## Appendix: Wall-hit times in a square GaAs wire

**Problem.** A Monte Carlo model of a long GaAs wire has nominal side $a$. Phonons move at one speed $v$ in a square core of side $b=a-2\delta$, surrounded by a skin of thickness $\delta$ that they cannot enter. They do not scatter inside the core. Each wall hit returns a phonon with the Lambert distribution $\cos\theta\,d\Omega/\pi$, where $\theta$ is measured from the inward normal. The wire ends are periodic and do not count as walls.

The following mean times $\tau$ between wall hits, pooled over all phonons in the steady state, were made for this exercise and rounded as data are. Each has an independent standard error $\sigma=$ 0.1 ps, rounding included.

| $a$ (nm) | $\tau$ (ps) |
|---|---|
| 100 | 27.8 |
| 200 | 58.3 |
| 300 | 88.4 |
| 400 | 118.9 |

Infer $v$ and $\delta$, which are common to all four wires, with their standard errors.

**Mean chord.** Let the phonon gas be uniform and isotropic, with number density $n$. The hit rate per wall area is

$$
nv\int_0^{2\pi}\!d\phi\int_0^{\pi/2}\frac{\cos\theta\sin\theta}{4\pi}\,d\theta=\frac{nv}{4}.
$$

Lambert return sends back $(nv/4)\cos\theta/\pi$ per solid angle, equal to the incident flux at the same $\theta$, so the gas stays uniform and isotropic. A cavity of volume $V$ and wall area $S$ holds $nV$ phonons and receives $nvS/4$ hits per time. The mean distance between hits is therefore

$$
\bar\ell=\frac{v\,nV}{nvS/4}=\frac{4V}{S}.
$$

A core of length $L$ has $V=b^2L$ and $S=4bL$, hence $\bar\ell=b$ and

$$
\tau=\frac{a-2\delta}{v}.
$$

**Inversion.** This is a straight line in $a$ with slope $k=1/v$. Let bars denote means over the $N=4$ wires, and let $Q=\sum_i(a_i-\bar a)^2$. Least squares with equal errors gives

$$
k=\frac1Q\sum_i(a_i-\bar a)\tau_i,\qquad v=\frac1k,\qquad \delta=\frac12\left(\bar a-\frac{\bar\tau}{k}\right).
$$

The data yield $v=$ 3296 m/s and $\delta=$ 4.12 nm.

The ratio $\tau/a$ is plotted against $a$ for the four data and for the fit, with $v=$ 3296 m/s and $\delta=$ 4.12 nm held fixed. Without a skin it would equal $1/v$ for every wire. The fitted curve lies below that level by 8.2 % at $a=$ 100 nm and approaches it as the wire widens.

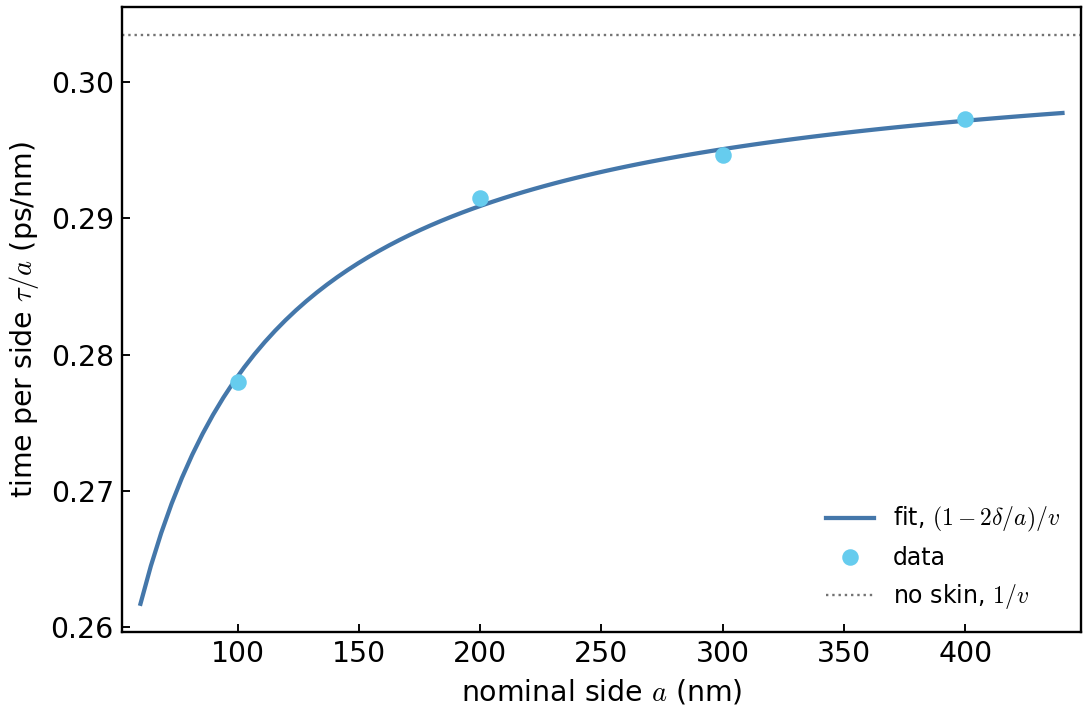

**Errors.** The variances are $\operatorname{var}k=\sigma^2/Q$ and $\operatorname{var}\bar\tau=\sigma^2/N$. The covariance of $k$ and $\bar\tau$ vanishes because $\sum_i(a_i-\bar a)=0$. To first order in the errors,

$$
dv=-v^2\,dk,\qquad d\delta=-\frac v2\,d\bar\tau+\frac{v^2\bar\tau}{2}\,dk,
$$

so that

$$
\sigma_v=\frac{v^2\sigma}{\sqrt Q},\qquad
\sigma_\delta=\frac{v\sigma}{2}\sqrt{\frac1N+\frac{v^2\bar\tau^2}{Q}},\qquad
\operatorname{cov}(v,\delta)=-\frac{v^4\bar\tau\sigma^2}{2Q}.
$$

The standard errors are $\sigma_v=$ 4.9 m/s and $\sigma_\delta=$ 0.20 nm, with correlation coefficient -0.91. A higher inferred speed thus goes with a thinner inferred skin.

The squared residuals divided by $\sigma^2$ sum to 3.2. For Gaussian errors this sum has mean $N-2=2$ and standard deviation 2, so the data agree with the line within one standard deviation.

**Boundary test.** Suppose a faulty return rule contains no length and gives a finite mean chord. By similarity of the square cores, that chord is $gb$ with a constant $g$. The slope becomes $g/v$, and the fit returns $v/g$ with $\delta$ unchanged. Dividing the speed set in the code by the fitted speed therefore gives $g$, with relative standard error 0.15 %. Correct Lambert walls require $g=1$.